\section*{Premises and conventions}

I want the integrals that couple two exponential orbitals on different centres, and I derive them in coordinates in which the distances to both centres are linear functions. Space is three-dimensional and Euclidean. Centre $A$ lies at $z=-c$ and centre $B$ at $z=+c$ on the $z$ axis, so that their separation is $R=2c>0$. In cylindrical coordinates $(\rho,\phi,z)$, with the right-handed orthonormal basis $(\mathbf e_\rho,\mathbf e_\phi,\mathbf e_z)$, the distances of a point from the centres obey
\begin{equation}\label{eq:dist}
r_a^2=\rho^2+(z+c)^2,\qquad r_b^2=\rho^2+(z-c)^2 .
\end{equation}
I use Hartree atomic units: lengths are in bohr, energies in hartree, the kinetic energy operator of an electron is $-\tfrac12\nabla^2$, and two unit charges at distance $r$ have a Coulomb energy of magnitude $1/r$.

On each centre I place one real 1s function, both with the same exponent $\zeta>0$:
\begin{equation}\label{eq:orb}
a=\Big(\frac{\zeta^3}{\pi}\Big)^{1/2}e^{-\zeta r_a},\qquad
b=\Big(\frac{\zeta^3}{\pi}\Big)^{1/2}e^{-\zeta r_b},\qquad w=\zeta R .
\end{equation}
Each is normalised, since $4\zeta^3\int_0^\infty r^2e^{-2\zeta r}\,dr=1$. With $\langle f|O|g\rangle=\int f\,Og\,dV$ taken over all space, I define
\begin{equation}\label{eq:defs}
S=\langle a|b\rangle,\qquad
K=\langle a|r_a^{-1}|b\rangle,\qquad
J=\langle a|r_b^{-1}|a\rangle,\qquad
T=\langle a|-\tfrac12\nabla^2|b\rangle .
\end{equation}
The nuclear charge and the minus sign of the attraction are not included in $K$ and $J$. The overlap $S$ and the integral $K$ are my main targets. I will use $T$ as a consistency check on them, and $J$ to fix the screened exponent.

\section*{The coordinates}

I keep the azimuth $\phi$ and define
\begin{equation}\label{eq:xieta}
\xi=\frac{r_a+r_b}{R},\qquad \eta=\frac{r_a-r_b}{R},
\qquad\text{so that}\qquad
r_a=c(\xi+\eta),\quad r_b=c(\xi-\eta).
\end{equation}
The triangle inequalities $r_a+r_b\ge R$ and $|r_a-r_b|\le R$ give $\xi\ge1$ and $-1\le\eta\le1$. With this sign convention $A$ is at $(\xi,\eta)=(1,-1)$ and $B$ is at $(1,1)$.

To find the position of a point from $\xi$ and $\eta$, I take the difference and the sum of the two relations \eqref{eq:dist} and insert \eqref{eq:xieta}:
\begin{equation}
4cz=4c^2\xi\eta,\qquad 2(\rho^2+z^2+c^2)=2c^2(\xi^2+\eta^2).
\end{equation}
The first relation fixes $z$. The second then gives $\rho^2=c^2(\xi^2+\eta^2-1-\xi^2\eta^2)$, which factorises, and I obtain
\begin{equation}\label{eq:map}
\rho=c\sqrt{(\xi^2-1)(1-\eta^2)},\qquad z=c\,\xi\eta,\qquad
x=\rho\cos\phi,\quad y=\rho\sin\phi .
\end{equation}
Eliminating $\eta$ at fixed $\xi>1$, or $\xi$ at fixed $\eta$ with $0<|\eta|<1$, yields the coordinate surfaces
\begin{equation}\label{eq:surf}
\frac{z^2}{c^2\xi^2}+\frac{\rho^2}{c^2(\xi^2-1)}=1,\qquad
\frac{z^2}{c^2\eta^2}-\frac{\rho^2}{c^2(1-\eta^2)}=1 .
\end{equation}
The first is a prolate spheroid with foci $A$ and $B$. The second is a two-sheeted hyperboloid with the same foci, and the sign of $\eta$ selects the sheet. The surface $\eta=0$ is the midplane $z=0$.

For a point off the axis both triangle inequalities are strict, so it determines one triple with $\xi>1$, $|\eta|<1$ and $0\le\phi<2\pi$. Conversely, \eqref{eq:map} assigns to each such triple one point off the axis, whose distances from the centres are those of \eqref{eq:xieta}. The map is therefore one-to-one on this domain. The boundary $\xi=1$ is the segment $AB$, and $\eta=\pm1$ are the two rays that continue it. These sets make up the axis, which has zero volume and contributes nothing to the integrals.

\section*{Scale factors and volume element}

The tangent vectors of the coordinate lines are the derivatives of the position $\mathbf r=\rho\,\mathbf e_\rho+z\,\mathbf e_z$. The vector $\mathbf e_\rho$ is independent of $\xi$ and $\eta$, and $\partial\mathbf e_\rho/\partial\phi=\mathbf e_\phi$. Differentiating \eqref{eq:map}, I find
\begin{equation}\label{eq:tang}
\begin{aligned}
\mathbf t_\xi&=\frac{\partial\mathbf r}{\partial\xi}
=c\,\xi\sqrt{\frac{1-\eta^2}{\xi^2-1}}\;\mathbf e_\rho+c\,\eta\,\mathbf e_z,\\
\mathbf t_\eta&=\frac{\partial\mathbf r}{\partial\eta}
=-c\,\eta\sqrt{\frac{\xi^2-1}{1-\eta^2}}\;\mathbf e_\rho+c\,\xi\,\mathbf e_z,\\
\mathbf t_\phi&=\frac{\partial\mathbf r}{\partial\phi}=\rho\,\mathbf e_\phi .
\end{aligned}
\end{equation}
The third vector is perpendicular to the other two, which lie in the plane of $\mathbf e_\rho$ and $\mathbf e_z$. In the remaining scalar product the square roots cancel, leaving $\mathbf t_\xi\cdot\mathbf t_\eta=-c^2\xi\eta+c^2\xi\eta=0$. The metric $g_{ij}=\mathbf t_i\cdot\mathbf t_j$ is thus diagonal, and with the scale factors $h_i=|\mathbf t_i|$ the line element is
\begin{equation}
ds^2=h_\xi^2\,d\xi^2+h_\eta^2\,d\eta^2+h_\phi^2\,d\phi^2 .
\end{equation}
When I put $|\mathbf t_\xi|^2$ over the denominator $\xi^2-1$ and $|\mathbf t_\eta|^2$ over $1-\eta^2$, the same numerator appears in both, namely $c^2$ times
\begin{equation}\label{eq:num}
\xi^2(1-\eta^2)+\eta^2(\xi^2-1)=\xi^2-\eta^2 .
\end{equation}
The scale factors are therefore
\begin{equation}\label{eq:h}
h_\xi=c\sqrt{\frac{\xi^2-\eta^2}{\xi^2-1}},\qquad
h_\eta=c\sqrt{\frac{\xi^2-\eta^2}{1-\eta^2}},\qquad
h_\phi=c\sqrt{(\xi^2-1)(1-\eta^2)} .
\end{equation}

The Jacobian is the triple product of the tangent vectors. From \eqref{eq:tang}, \eqref{eq:num} and $\mathbf e_\rho\times\mathbf e_z=-\mathbf e_\phi$ I get $(\mathbf t_\xi\times\mathbf t_\eta)\cdot\mathbf t_\phi=-c^3(\xi^2-\eta^2)$, so the order $(\xi,\eta,\phi)$ is left-handed in my convention. The change-of-variables theorem calls for the absolute value, which for orthogonal vectors is the product of their lengths:
\begin{equation}\label{eq:dV}
dV=h_\xi h_\eta h_\phi\,d\xi\,d\eta\,d\phi
=\Big(\frac R2\Big)^3(\xi^2-\eta^2)\,d\xi\,d\eta\,d\phi .
\end{equation}
To check the prefactor I integrate over the region $\xi\le\xi_0$:
\begin{equation}
2\pi c^3\int_1^{\xi_0}\Big(2\xi^2-\frac23\Big)d\xi=\frac{4\pi}{3}\,c^3\,\xi_0(\xi_0^2-1).
\end{equation}
This is the volume of the spheroid in \eqref{eq:surf}, which has one semi-axis $c\xi_0$ and two semi-axes $c\sqrt{\xi_0^2-1}$.

By \eqref{eq:xieta}, $r_ar_b=c^2(\xi^2-\eta^2)$. The volume element thus contains both distances as factors and cancels a Coulomb singularity at either centre:
\begin{equation}\label{eq:cancel}
\frac{dV}{r_a}=c^2(\xi-\eta)\,d\xi\,d\eta\,d\phi,\qquad
\frac{dV}{r_b}=c^2(\xi+\eta)\,d\xi\,d\eta\,d\phi .
\end{equation}

In orthogonal coordinates $q_i$ the gradient has the components $h_i^{-1}\partial f/\partial q_i$, and the Laplacian is $H^{-1}\sum_i\partial_i(Hh_i^{-2}\partial_if)$ with $H=h_\xi h_\eta h_\phi$. From \eqref{eq:h}, $H/h_\xi^2=c(\xi^2-1)$ and $H/h_\eta^2=c(1-\eta^2)$. For twice differentiable functions $f$ and $g$ that are independent of $\phi$, it follows that
\begin{equation}\label{eq:grad}
\nabla f\cdot\nabla g=\frac{(\xi^2-1)\,\partial_\xi f\,\partial_\xi g+(1-\eta^2)\,\partial_\eta f\,\partial_\eta g}{c^2(\xi^2-\eta^2)},
\end{equation}
\begin{equation}\label{eq:lap}
\nabla^2f=\frac{\partial_\xi\big[(\xi^2-1)\,\partial_\xi f\big]+\partial_\eta\big[(1-\eta^2)\,\partial_\eta f\big]}{c^2(\xi^2-\eta^2)} .
\end{equation}

\section*{The overlap integral}

Since $\zeta c=w/2$, the orbitals \eqref{eq:orb} and their product become
\begin{equation}\label{eq:ab}
a=\Big(\frac{\zeta^3}{\pi}\Big)^{1/2}e^{-w(\xi+\eta)/2},\qquad
b=\Big(\frac{\zeta^3}{\pi}\Big)^{1/2}e^{-w(\xi-\eta)/2},\qquad
ab=\frac{\zeta^3}{\pi}\,e^{-w\xi}.
\end{equation}
The product is constant on each spheroid. Every integrand below is bounded by a polynomial in $\xi$ times $e^{-w\xi}$, and $\eta$ and $\phi$ have finite ranges. For $w>0$ the integrals therefore converge absolutely, and Fubini's theorem lets me integrate in any order.

The integrals over $\xi$ are all of the form
\begin{equation}
A_n(w)=\int_1^\infty\xi^ne^{-w\xi}\,d\xi .
\end{equation}
Direct integration gives $A_0$, and integration by parts gives $A_n=e^{-w}/w+(n/w)A_{n-1}$ for $n\ge1$. The three that I need are
\begin{equation}\label{eq:A}
A_0=\frac{e^{-w}}{w},\qquad
A_1=e^{-w}\Big(\frac1w+\frac1{w^2}\Big),\qquad
A_2=e^{-w}\Big(\frac1w+\frac2{w^2}+\frac2{w^3}\Big).
\end{equation}

For the overlap I combine \eqref{eq:dV} with \eqref{eq:ab}. The azimuth contributes $2\pi$, and the constants collect into $2\pi(\zeta^3/\pi)c^3=w^3/4$. The integral of $\xi^2-\eta^2$ over $\eta$ is $2\xi^2-\tfrac23$, so
\begin{equation}
S=\frac{w^3}{4}\int_1^\infty d\xi\int_{-1}^1d\eta\,(\xi^2-\eta^2)\,e^{-w\xi}
=\frac{w^3}{2}\Big(A_2-\frac13A_0\Big).
\end{equation}
Inserting \eqref{eq:A}, I arrive at
\begin{equation}\label{eq:S}
S=\frac{w^3}{2}\,e^{-w}\Big(\frac{2}{3w}+\frac{2}{w^2}+\frac{2}{w^3}\Big)
=e^{-w}\Big(1+w+\frac{w^2}{3}\Big).
\end{equation}
The exponent and the separation enter through their product $w$. Differentiation gives
\begin{equation}\label{eq:slope}
\frac{dS}{dw}=-\frac{w(1+w)}{3}\,e^{-w},\qquad
\frac{d\ln S}{d\ln w}=-\frac{w^2(1+w)}{3+3w+w^2}.
\end{equation}
The derivative is negative for $w>0$. Hence $S$ falls strictly from the limit $1$ at $w\to0$, which reproduces the normalisation, to $0$ at $w\to\infty$. In particular $0<S<1$, and lowering the exponent at fixed separation raises the overlap.

\section*{The two Coulomb integrals}

For $K$ I use the first relation of \eqref{eq:cancel}. The constants now collect into $2\pi(\zeta^3/\pi)c^2=\zeta w^2/2$. The term linear in $\eta$ is odd and integrates to zero, which leaves
\begin{equation}\label{eq:K}
K=\frac{\zeta w^2}{2}\int_1^\infty d\xi\int_{-1}^1d\eta\,(\xi-\eta)\,e^{-w\xi}
=\zeta w^2A_1=\zeta\,e^{-w}(1+w).
\end{equation}
Replacing $1/r_a$ by $1/r_b$ reverses the sign of the term that dropped out, so $\langle a|r_b^{-1}|b\rangle=K$ as well. As $w\to0$, $K$ tends to $\zeta$, in agreement with the one-centre integral
\begin{equation}\label{eq:one}
\langle a|r_a^{-1}|a\rangle=4\zeta^3\int_0^\infty r\,e^{-2\zeta r}\,dr=\zeta .
\end{equation}

In $J$ the density is $a^2=(\zeta^3/\pi)e^{-w\xi}e^{-w\eta}$, which depends on $\eta$. I therefore need two more integrals, the second of which follows from the first by differentiation under the integral sign:
\begin{equation}
\begin{aligned}
B_0&=\int_{-1}^1e^{-w\eta}\,d\eta=\frac{2\sinh w}{w},\\
B_1&=\int_{-1}^1\eta\,e^{-w\eta}\,d\eta=-\frac{dB_0}{dw}=\frac{2\sinh w}{w^2}-\frac{2\cosh w}{w}.
\end{aligned}
\end{equation}
With the second relation of \eqref{eq:cancel} the double integral splits into two products,
\begin{equation}
J=\frac{\zeta w^2}{2}\,(A_1B_0+A_0B_1)
=\zeta e^{-w}\Big(\frac{2\sinh w}{w}+\sinh w-\cosh w\Big).
\end{equation}
Using $\sinh w-\cosh w=-e^{-w}$, $2e^{-w}\sinh w=1-e^{-2w}$ and $\zeta/w=1/R$, I obtain
\begin{equation}\label{eq:J}
J=\frac1R\Big[1-(1+w)\,e^{-2w}\Big].
\end{equation}
Because $B$ can be any point other than $A$, this is the electrostatic potential of the unit charge distribution $a^2$ at distance $R$ from its centre. It tends to the value \eqref{eq:one} as $R\to0$, and $RJ\to1$ as $R\to\infty$.

\section*{The kinetic integral as a check}

As a consistency check on $S$ and $K$ I evaluate $T$ in two ways. By \eqref{eq:ab}, $\partial_\xi a=\partial_\eta a=-\tfrac12wa$, while $\partial_\xi b=-\tfrac12wb$ and $\partial_\eta b=+\tfrac12wb$.

First I apply \eqref{eq:lap} to $b$. Its numerator is $[\tfrac14w^2(\xi^2-\eta^2)-w(\xi+\eta)]\,b$, so away from $B$
\begin{equation}
\nabla^2b=\Big(\zeta^2-\frac{2\zeta}{r_b}\Big)b,
\qquad\text{and hence}\qquad
T=\zeta K-\frac{\zeta^2}{2}\,S .
\label{eq:T1}
\end{equation}

Second, I use Green's first identity on a large ball from which small balls of radius $\varepsilon$ around the two centres have been removed. The orbitals and their gradients are bounded, so the inner surface terms vanish as $\varepsilon^2$. The outer surface term vanishes exponentially as the large ball grows. This leaves $T=\tfrac12\int\nabla a\cdot\nabla b\,dV$, and \eqref{eq:grad} gives
\begin{equation}
\nabla a\cdot\nabla b=\zeta^2\,\frac{\xi^2+\eta^2-2}{\xi^2-\eta^2}\;ab .
\end{equation}
The denominator cancels against \eqref{eq:dV}, and the numerator integrates over $\eta$ to $2\xi^2-\tfrac{10}{3}$. Thus
\begin{equation}\label{eq:T2}
T=\frac{\zeta^2w^3}{4}\Big(A_2-\frac53A_0\Big)
=\frac{\zeta^2}{2}\,e^{-w}\Big(1+w-\frac{w^2}{3}\Big).
\end{equation}
Substituting \eqref{eq:S} and \eqref{eq:K} into \eqref{eq:T1} produces the same expression, so the two routes agree.

The scale factors \eqref{eq:h} and the volume element \eqref{eq:dV} rest on Euclidean geometry and $R>0$. The results \eqref{eq:S}, \eqref{eq:K}, \eqref{eq:J} and \eqref{eq:T2} require in addition the normalised 1s functions \eqref{eq:orb} with one common exponent $\zeta>0$.

With this common exponent, the closed forms make $S$, $K/\zeta$, $J/\zeta$ and $T/\zeta^2$ functions of $w=\zeta R$ alone, and I plot all four against $w$. The first three start from $1$ at $w\to0$, but $S$ and $K/\zeta$ die off exponentially, whereas $J/\zeta$ approaches the point-charge tail $1/w$. The kinetic integral $T/\zeta^2$ starts from $\tfrac12$, changes sign at $w=3.79$, where $w^2/3=1+w$, and then tends to zero from below.

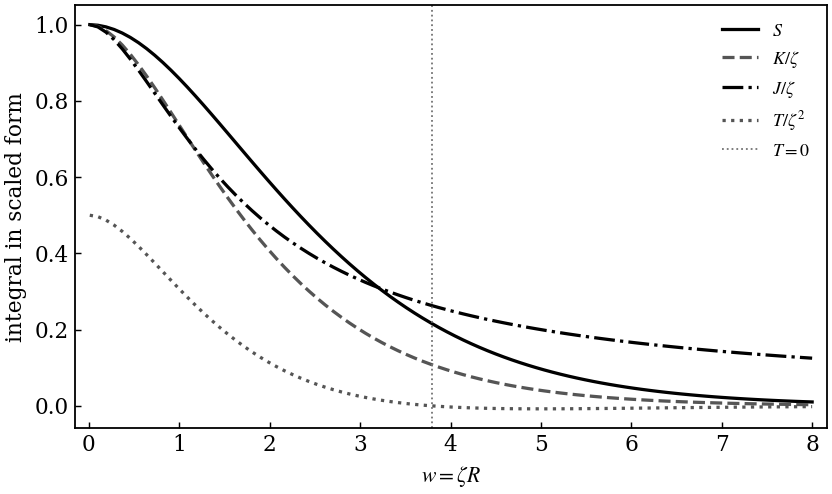

\section*{Numerical illustration: the 1s cores of Li$_2$}

I model the cores of Li$_2$ as two Li$^+$ ions, each with a fixed point nucleus of charge $Z=3$ and two nonrelativistic electrons that share one 1s orbital in a spin singlet. The two valence electrons are left out of the model. I determine the exponent for an isolated ion and keep it frozen when the ions are brought together.

The Hamiltonian of one ion is
\begin{equation}
\hat H=-\frac12\nabla_1^2-\frac12\nabla_2^2-\frac{Z}{r_1}-\frac{Z}{r_2}+\frac1{r_{12}},
\end{equation}
where $r_1$ and $r_2$ are the distances of the electrons from the nucleus and $r_{12}$ is their mutual distance. My spatial trial function is $a(\mathbf r_1)a(\mathbf r_2)$. Each electron has the kinetic energy $\zeta^2/2$, because $|\nabla a|=\zeta a$, and the nuclear attraction $-Z\zeta$, by \eqref{eq:one}. The repulsion $U$ is the potential \eqref{eq:J}, with $R$ replaced by the radius $r$ of the other electron, averaged over that electron's density. With $s=\zeta r$,
\begin{equation}
U=4\zeta\int_0^\infty s\,e^{-2s}\Big[1-(1+s)e^{-2s}\Big]ds
=4\zeta\Big(\frac14-\frac1{16}-\frac1{32}\Big)=\frac58\,\zeta .
\end{equation}
By the variational principle the expectation value of $\hat H$ is an upper bound on the ground-state energy, so I choose the exponent that minimises it:
\begin{equation}\label{eq:screen}
E(\zeta)=\zeta^2-2Z\zeta+\frac58\,\zeta,\qquad
\frac{dE}{d\zeta}=0\quad\Longrightarrow\quad\zeta=Z-\frac5{16}.
\end{equation}
This is a minimum because $d^2E/d\zeta^2=2$. For the lithium core it gives the screened exponent $\zeta=2.6875$ bohr$^{-1}$.

For the separation I take the assumed value $R=5$ bohr, or $2.65$~\AA, so the following numbers belong to the model. Then $w=13.44$, and \eqref{eq:S} and \eqref{eq:K} give
\begin{equation}
S=1.09 \times 10^{-4},\qquad \langle a|r_a^{-1}|b\rangle=5.66 \times 10^{-5}\ \text{bohr}^{-1}.
\end{equation}
The kinetic integral \eqref{eq:T2} is $T=-2.41 \times 10^{-4}$ hartree, negative because $w^2/3$ exceeds $1+w$.

The logarithmic slope \eqref{eq:slope} at this point is $-11.6$, which is the first-order ratio of a relative change in $S$ to a relative change in either $\zeta$ or $R$. To isolate the effect of screening I repeat the evaluation with the bare exponent $\zeta=Z$, which gives $w=15$ and $S=2.78 \times 10^{-5}$. Screening multiplies the exponential in \eqref{eq:S} by $e^{5R/16}=4.77$ and the polynomial by $0.820$. It therefore raises the core overlap by a factor of $3.91$.

Finally I translate the overlap into a change of density. Since $0<S<1$, the combinations $\psi_\pm=(a\pm b)/\sqrt{2(1\pm S)}$ exist, and they are orthonormal by the definition of $S$. The Slater determinant that places two of the four core electrons in each has the density
\begin{equation}
n=2(\psi_+^2+\psi_-^2)=\frac{2\,(a^2+b^2-2S\,ab)}{1-S^2}.
\end{equation}
On the midplane $\eta=0$ the two orbitals are equal, so $n=4a^2/(1+S)$, whereas the sum of the densities of two independent cores is $4a^2$. Antisymmetrising the two screened cores thus lowers the core density at every point of the midplane by the fraction $S/(1+S)=1.09 \times 10^{-4}$.